# How to read a flux diagram of a Knudsen cell

A Knudsen cell is a heated can with a small hole in its lid. Its weight loss gives the flux of vapour reaching the hole, which is expressed as a pressure, $p_K$. The pressure wanted is $p_{eq}$, that of vapour in equilibrium with the sample.

The model here compares two hypothetical samples in the same deep cell. They differ in $p_{eq}$ and in $\alpha$, the probability that a vapour molecule striking the sample condenses. A surface with low $\alpha$ also evaporates slowly, emitting only $\alpha p_{eq}$.

**Step 1: find the loss.** In panel (a), compare "up" with "down" at the lid, then at the sample. Both gaps are about 0.003 mTorr: what leaves the sample leaves the cell.

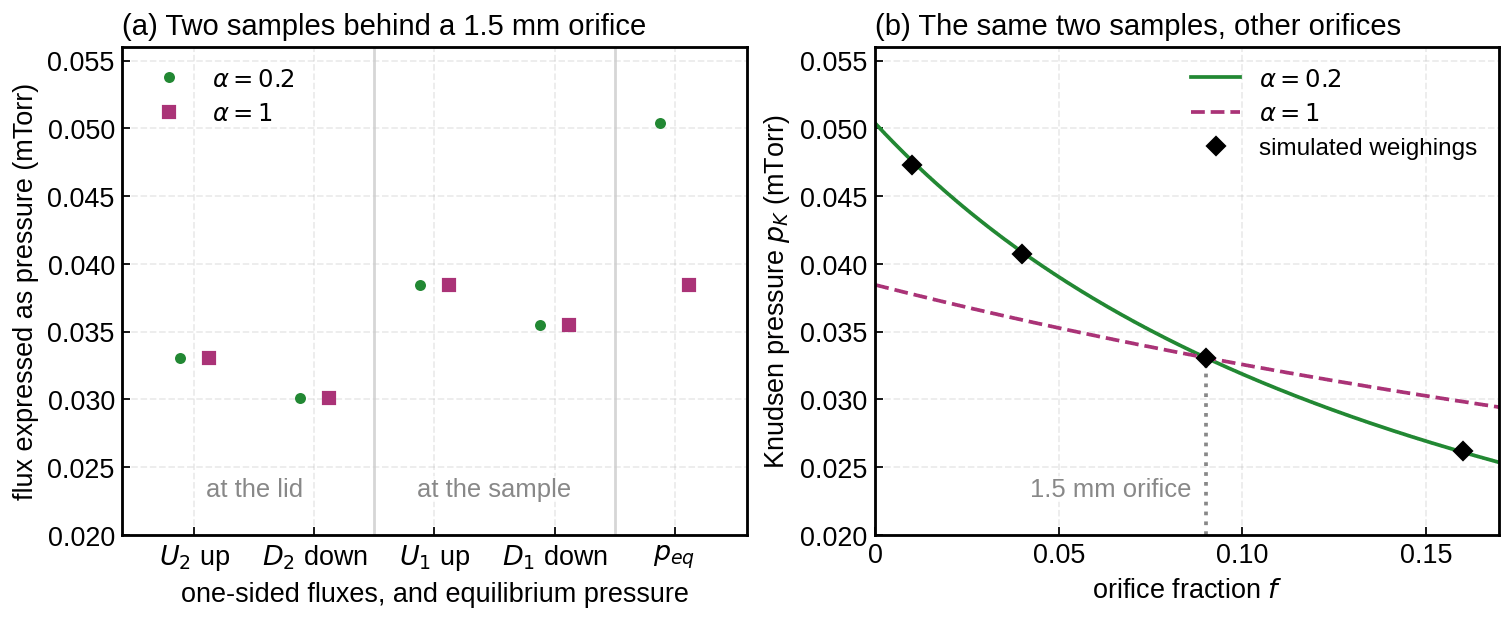

**Step 2: climb to equilibrium.** The sample emits $\alpha p_{eq}$ and absorbs $\alpha D_1$, so the loss is $\alpha(p_{eq}-D_1)$. For $\alpha=0.2$, $p_{eq}$ must therefore lie five losses above $D_1$, or four above $U_1$:

$$4\times0.003=0.012\ \text{mTorr}.$$

Add this to the green $U_1$ and check where you land in the last column. For $\alpha=1$ the climb from $U_1$ is zero, as the magenta squares show.

**Step 3: notice what is shared.** Only the last column separates the samples. Every flux inside the cell is the same, so even a perfect flux gauge in there could not tell them apart with this orifice.

**Step 4: change the hole.** In panel (b), $f$ is the orifice's share of the lid area. The crossing is the cell of panel (a); the left edge is a closed cell, where each curve reaches its own $p_{eq}$. The green curve is steeper because a wider hole removes returning molecules, and a slowly evaporating surface replaces them poorly.

**Step 5: let the weighings choose.** The diamonds come from a separate, more detailed simulation with rough values for antimony. Cover all but the one at the crossing and both samples fit. Uncover any other and you can name $\alpha$, then follow that curve to the left edge for $p_{eq}$.